# Appendix A. Anharmonic confinement and the generalised Kohn theorem

The generalised Kohn theorem states that the dipole resonances of electrons in a parabolic potential are independent of their number and of their mutual interaction. One of its premises, that the confining potential is quadratic, is dropped here. The resulting shift of the resonances is derived to first order and evaluated for a model of a wide parabolic AlGaAs well in a tilted magnetic field.

## A.1 Premises

Consider $N$ electrons of charge $-e$ and constant, isotropic effective mass $m$ in a well with growth axis $z$. The magnetic field is uniform, $\mathbf B=\nabla\times\mathbf A=B(\sin\theta,0,\cos\theta)$, with $B>0$ and $0<\theta<\pi/2$. SI units are used. With $\boldsymbol\pi_i=\mathbf p_i+e\mathbf A(\mathbf r_i)$ and $\omega_c=eB/m$, the Hamiltonian is $H=H_0+U$, where

$$
H_0=\sum_i\left[\frac{\boldsymbol\pi_i^2}{2m}+\frac12 m\omega_0^2z_i^2\right]+\sum_{i<j}\phi(\mathbf r_i-\mathbf r_j),\qquad U=\sum_i u(z_i). \tag{A1}
$$

The full confining potential is $\Phi(z)=\tfrac12m\omega_0^2z^2+u(z)$, and the theorem concerns the case $u=0$. The interaction $\phi$ is instantaneous and depends on coordinate differences alone. The layer is uniform in the plane, with sheet density $n_s$. Its compensating charge lies in two equal uniform sheets, one on each side of the well, which together exert no force inside it. Spin is not coupled to the orbital motion. The system is in a ground state, and the radiation is weak and spatially uniform over it.

## A.2 Where the quadratic form enters

Define the centre-of-mass coordinate $Z=N^{-1}\sum_i z_i$ and velocity $\mathbf V=(Nm)^{-1}\sum_i\boldsymbol\pi_i$. Their Heisenberg equations are

$$
\begin{aligned}
\dot Z&=V_z,\\
\dot V_x&=-\omega_c\cos\theta\,V_y,\\
\dot V_y&=\omega_c\cos\theta\,V_x-\omega_c\sin\theta\,V_z,\\
\dot V_z&=\omega_c\sin\theta\,V_y-\frac{1}{Nm}\sum_i\Phi'(z_i).
\end{aligned}\tag{A2}
$$

Three kinds of force have been summed over the electrons. The interaction forces cancel in pairs. The Lorentz force is linear in the velocity, with the same ratio $e/m$ for every electron, so its sum depends on $\mathbf V$ alone. The confining forces sum to a function of $Z$ alone if $\Phi'$ is linear, and this is the step at which parabolicity is needed.

For $u=0$ the last term in (A2) is $-\omega_0^2Z$. The four equations then close and contain neither $N$ nor $\phi$. Solutions proportional to $e^{-i\omega t}$ require

$$
D(\omega)\equiv\omega^4-(\omega_0^2+\omega_c^2)\,\omega^2+\omega_0^2\omega_c^2\cos^2\theta=0, \tag{A3}
$$

with the roots

$$
\omega_\pm^2=\tfrac12\left(\omega_0^2+\omega_c^2\pm\Delta\right),\qquad
\Delta=\sqrt{(\omega_0^2+\omega_c^2)^2-4\omega_0^2\omega_c^2\cos^2\theta}. \tag{A4}
$$

The same closure holds for a planar circular dot with potential $\tfrac12m\omega_0^2(x^2+y^2)$ and the field along its axis. There the centre-of-mass combination $\Xi=X+iY$ obeys $\ddot\Xi=i\omega_c\dot\Xi-\omega_0^2\Xi$, which gives the frequencies $\sqrt{\omega_0^2+\omega_c^2/4}\pm\omega_c/2$.

Now add to the well a quartic term, written with the length $L$ at which it would equal the quadratic one:

$$
u(z)=\frac12m\omega_0^2\,\frac{z^4}{L^2}. \tag{A5}
$$

Put $z_i=Z+\zeta_i$, so that $\sum_i\zeta_i=0$, and let a bar denote the mean over the electrons. Then

$$
\frac{1}{Nm}\sum_i\Phi'(z_i)=\omega_0^2Z+\frac{2\omega_0^2}{L^2}\left(Z^3+3Z\,\overline{\zeta^2}+\overline{\zeta^3}\right). \tag{A6}
$$

The restoring force now contains the internal coordinates $\zeta_i$, whose motion depends on $\phi$ and $N$. The equations for the centre of mass no longer close.

## A.3 Amplitudes of the unperturbed modes

The perturbation acts along $z$, so its effect depends on how much each mode of $H_0$ moves the electrons in that direction. The operators $Z,V_x,V_y,V_z$ have commutators that are numbers, and for $u=0$ they evolve under the positive quadratic form $\tfrac12Nm(\mathbf V^2+\omega_0^2Z^2)$. They are therefore linear combinations of two independent pairs of ladder operators, with $[a_\pm,a_\pm^\dagger]=1$ and $[H_0,a_\pm^\dagger]=\hbar\omega_\pm a_\pm^\dagger$. The phases can be chosen so that

$$
Z=\sum_\pm\ell_\pm\left(a_\pm+a_\pm^\dagger\right) \tag{A7}
$$

with real $\ell_\pm$. Since $a_\pm$ lowers the energy, it annihilates any ground state $|0\rangle$ of $H_0$. A uniform radiation field with vector potential $\mathbf A_1(t)$ couples through $Ne\,\mathbf V\cdot\mathbf A_1$, which is linear in the ladder operators. It thus connects $|0\rangle$ to the two states $a_\pm^\dagger|0\rangle$ and to no others, which is the theorem.

To find $\ell_\pm$, apply an electric field $Ee^{-i\omega t}$ along $z$. It adds $-eE/m$ to the last line of (A2). Eliminating the velocities gives the amplitude of the induced displacement,

$$
\delta Z=-\frac{eE}{m}\,\frac{\omega_c^2\cos^2\theta-\omega^2}{D(\omega)}
=-\frac{eE}{m}\sum_\pm\frac{f_\pm}{\omega_\pm^2-\omega^2},\qquad
f_\pm=\pm\frac{\omega_\pm^2-\omega_c^2\cos^2\theta}{\Delta}. \tag{A8}
$$

The $f_\pm$ are the oscillator strengths for polarisation along $z$, and $f_++f_-=1$. Kubo's formula, applied to the coupling $NeEZ$ with (A7), gives the same displacement as $-NeE\sum_\pm 2\omega_\pm\ell_\pm^2/[\hbar(\omega_\pm^2-\omega^2)]$. Comparison of the residues yields

$$
\ell_\pm^2=\frac{\hbar f_\pm}{2Nm\omega_\pm}. \tag{A9}
$$

## A.4 The first-order shift

To first order in $U$, the transition energy changes by the difference between the expectation values of $U$ in the excited state and in the ground state. Because $a_\pm|0\rangle=0$, this difference is a double commutator:

$$
\hbar\,\delta\omega_\pm=\langle0|a_\pm Ua_\pm^\dagger|0\rangle-\langle0|U|0\rangle
=\langle0|[a_\pm,[U,a_\pm^\dagger]]|0\rangle. \tag{A10}
$$

If the ground level is degenerate, $|0\rangle$ is taken to diagonalise $U$ within it. If the excited level is degenerate, $U$ splits it into states $|k\rangle$ with energy shifts $\epsilon_k$ and dipole strengths proportional to $|\langle k|a_\pm^\dagger|0\rangle|^2$. The weighted mean of the $\epsilon_k$ is then $\langle0|a_\pm Ua_\pm^\dagger|0\rangle$. In either case (A10) is the shift of the centroid of the line. Transitions to other levels of $H_0$ acquire amplitudes of first order in $u$, and hence strengths of second order.

Each $z_i$ has the same commutators with the four centre-of-mass operators as $Z$ has: $[z_i,V_z]=i\hbar/(Nm)$, and the other three vanish. From (A7) it follows that $[a_\pm,z_i]=[z_i,a_\pm^\dagger]=\ell_\pm$. Each commutator in (A10) therefore differentiates $u$ once and supplies a factor $\ell_\pm$, so that

$$
[a_\pm,[U,a_\pm^\dagger]]=\ell_\pm^2\sum_iu''(z_i).
$$

The factor $N$ from the sum cancels the one in (A9), leaving

$$
\delta\omega_\pm=\frac{f_\pm}{2m\omega_\pm}\,\langle u''\rangle,\qquad
\langle u''\rangle=\frac1{n_s}\int n(z)\,u''(z)\,dz. \tag{A11}
$$

Here $n(z)$ is the interacting ground-state density of the parabolic well at the given field. No expansion in $\phi$ has been made. The interaction enters the first correction through this density alone, and no response kernel is required.

Inserting (A4) and (A8) puts the result in the form

$$
\frac{\delta\omega_\pm}{\omega_\pm}=g_\pm\,\eta,\qquad
\eta=\frac{\langle u''\rangle}{2m\omega_0^2},\qquad
g_\pm=\frac{f_\pm\omega_0^2}{\omega_\pm^2}=\frac12\left(1\pm\frac{\omega_0^2-\omega_c^2}{\Delta}\right). \tag{A12}
$$

Since $\Delta^2=(\omega_0^2-\omega_c^2)^2+4\omega_0^2\omega_c^2\sin^2\theta$, both $g_\pm$ lie between 0 and 1, and their sum is 1. The two relative shifts thus have the sign of $\eta$ and add up to $\eta$. The upper branch takes the larger share for $\omega_c<\omega_0$ and the lower branch for $\omega_c>\omega_0$. At $\omega_c=\omega_0$ the shares are equal at every tilt angle.

Differentiation of (A4) shows that $g_\pm=\partial\ln\omega_\pm/\partial\ln\omega_0$. To first order, the two centroids therefore still obey (A3), with $\omega_0$ replaced by $\omega_0(1+\eta)$.

A linear term in $u$ has $u''=0$, and a quadratic term redefines $\omega_0$. A cubic term averages to zero in a density that is even in $z$. For such a density the quartic term (A5) is the lowest power above the quadratic that shifts the centroids at first order, and it gives

$$
\eta=\frac{3\langle z^2\rangle}{L^2}. \tag{A13}
$$

For a single electron, $\langle z^2\rangle=\ell_+^2+\ell_-^2$ with $N=1$ in (A9). For a filled well, $\langle z^2\rangle$ must be found from a model of the density.

## A.5 The wide well as a charged slab

Model the electrons of the wide well as a classical charged fluid in a medium of constant relative permittivity $\varepsilon$. The model retains the Hartree field and omits kinetic pressure, exchange and correlation. In equilibrium the fluid is at rest and feels no magnetic force. Balancing the confining force against the field given by Gauss's law, and differentiating once, gives

$$
n(z)=\frac{\varepsilon\varepsilon_0}{e^2}\,\Phi''(z) \tag{A14}
$$

within the occupied region. For $u=0$ this is a uniform slab of density $n_0=\varepsilon\varepsilon_0m\omega_0^2/e^2$ and thickness $d=n_s/n_0$. Hence $\langle z^2\rangle=d^2/12$, and

$$
\eta=\frac{d^2}{4L^2}=\left(\frac{e^2n_s}{2\varepsilon\varepsilon_0m\omega_0^2L}\right)^2. \tag{A15}
$$

Thus $\eta$ equals the ratio of the quartic to the quadratic potential at the slab edge $z=d/2$. In this model it is independent of $B$ and $\theta$. A sweep of field or angle therefore cannot distinguish the first-order centroids from those of a slightly stiffer parabola. A change of filling can, because $\eta$ grows as $n_s^2$.

The model also yields the line shape. Divide the slab into thin sheets parallel to the plane, labelled by their equilibrium positions $z$. For displacements small enough that the sheets do not cross, the charge on either side of a sheet stays fixed, and so does the Hartree force on it. Each sheet then obeys the linear equations of the parabolic well, with $\omega_0^2$ replaced by the local value $\Phi''(z)/m$.

For $u=0$ all sheets share the frequencies $\omega_\pm$, so internal motions are degenerate with the centre-of-mass modes. The quartic term lifts this degeneracy. To first order, the sheet at $z$ is shifted by

$$
\nu(z)=\frac{3g_\pm\omega_\pm z^2}{L^2}=3\,\delta\omega_\pm\left(\frac{2z}{d}\right)^2 .
$$

At leading order the sheets contribute with equal weight over $|z|<d/2$. Each line therefore becomes a band with the normalised profile

$$
P(\nu)=\frac{1}{2\sqrt{3\,\delta\omega_\pm\,\nu}},\qquad 0<\nu<3\,\delta\omega_\pm. \tag{A16}
$$

Its mean is $\delta\omega_\pm$, in agreement with (A11). Its second moment is $\tfrac95\,\delta\omega_\pm^2$, so its standard deviation is $\sigma_\pm=2\,\delta\omega_\pm/\sqrt5$. In the slab model the broadening is of the same order in $u$ as the shift, and the peak of the profile stays at the unperturbed frequency.

## A.6 Size of the correction

For the model AlGaAs well, assume $m/m_e$ = 0.07, $\varepsilon$ = 13, $\hbar\omega_0$ = 6 meV and $L$ = 400 nm. All results below belong to this model. Take the sheet density as 2.5 × 10¹¹ cm⁻² and the tilt angle as 30°.

The slab has a density $n_0$ of 2.38 × 10¹⁶ cm⁻³ and a thickness $d$ of 105 nm. Equation (A15) gives $\eta$ = 1.73 %, which corresponds to raising $\hbar\omega_0$ by 0.104 meV. The condition $\omega_c=\omega_0$ is met at 3.63 T. The table lists the unperturbed energies from (A4) and the centroid shifts from (A12).

| $B$ (T) | $\hbar\omega_-$ (meV) | $\hbar\omega_+$ (meV) | $g_+$ | $\hbar\,\delta\omega_-$ (meV) | $\hbar\,\delta\omega_+$ (meV) |
|---|---|---|---|---|---|
| 2 | 2.74 | 6.28 | 0.892 | 0.00511 | 0.0969 |
| 4 | 4.43 | 7.75 | 0.404 | 0.0457 | 0.0542 |
| 6 | 4.91 | 10.5 | 0.138 | 0.0732 | 0.0251 |
| 10 | 5.10 | 16.8 | 0.0386 | 0.0849 | 0.0113 |

At 4 T the widths $\hbar\sigma_-$ and $\hbar\sigma_+$ are 0.0409 meV and 0.0485 meV. The unperturbed lines are 3.32 meV apart, and the two bands do not overlap. A single electron in the same well and field has a root-mean-square extent of 9.34 nm, for which (A13) gives $\eta$ = 0.164 %. Filling the well thus multiplies both shifts by 10.6, whereas for $u=0$ the filling has no effect on the resonances.

The terms beyond first order can be found within the slab model, because the sheet argument holds without expansion in $u$. By (A14) the density is $n_0(1+6z^2/L^2)$, and it extends to $|z|=b$, where $b+2b^3/L^2=d/2$. For polarisation along $z$ the centroid of each band is

$$
\omega_\pm^{\rm cen}=\frac{\int_{-b}^{b}n(z)\,f_\pm(z)\,\omega_\pm(z)\,dz}{\int_{-b}^{b}n(z)\,f_\pm(z)\,dz}, \tag{A17}
$$

where $\omega_\pm(z)$ and $f_\pm(z)$ are (A4) and (A8) evaluated with $\Phi''(z)/m$ in place of $\omega_0^2$. With the parameters above, $b$ is 51.0 nm. At 4 T, (A17) gives shifts of 0.0408 meV for the lower band and 0.0534 meV for the upper band. These are 0.89 and 0.99 times the respective first-order values.

The shift passes from the upper band to the lower one as the field rises through the region around 3.63 T, where $\omega_c=\omega_0$. The figure shows both centroid shifts against $B$ at $\theta$ = 30° and $\eta$ = 1.73 %, to first order from (A12) and for the full slab model from (A17). The higher orders change the size of the shifts somewhat but leave this transfer intact.

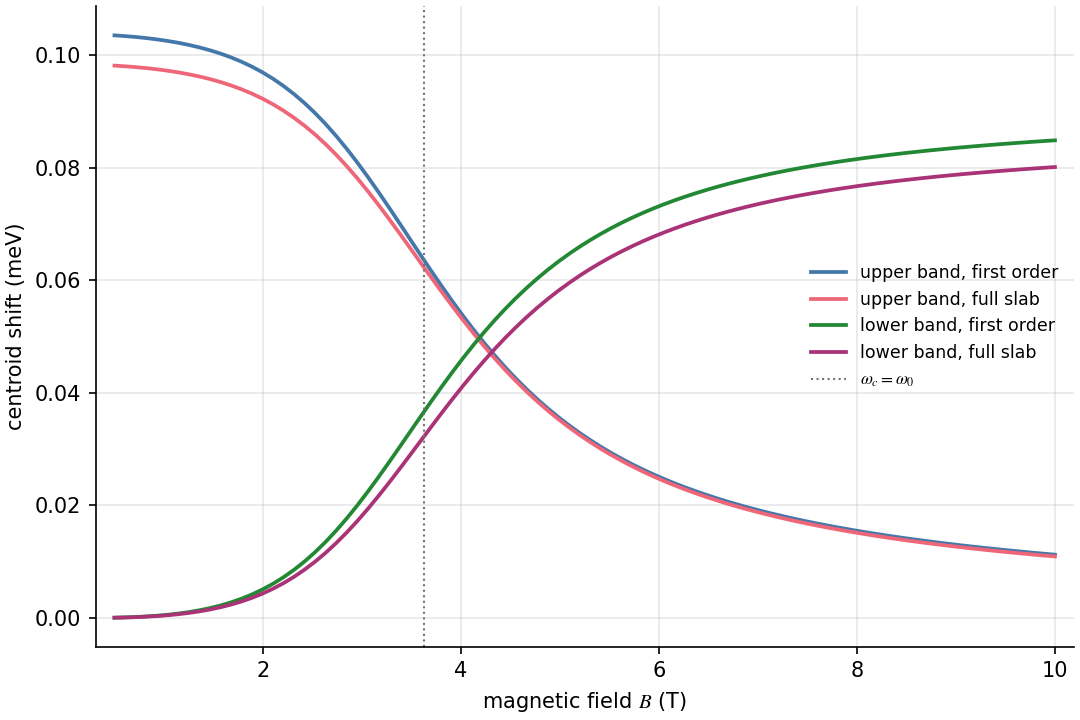

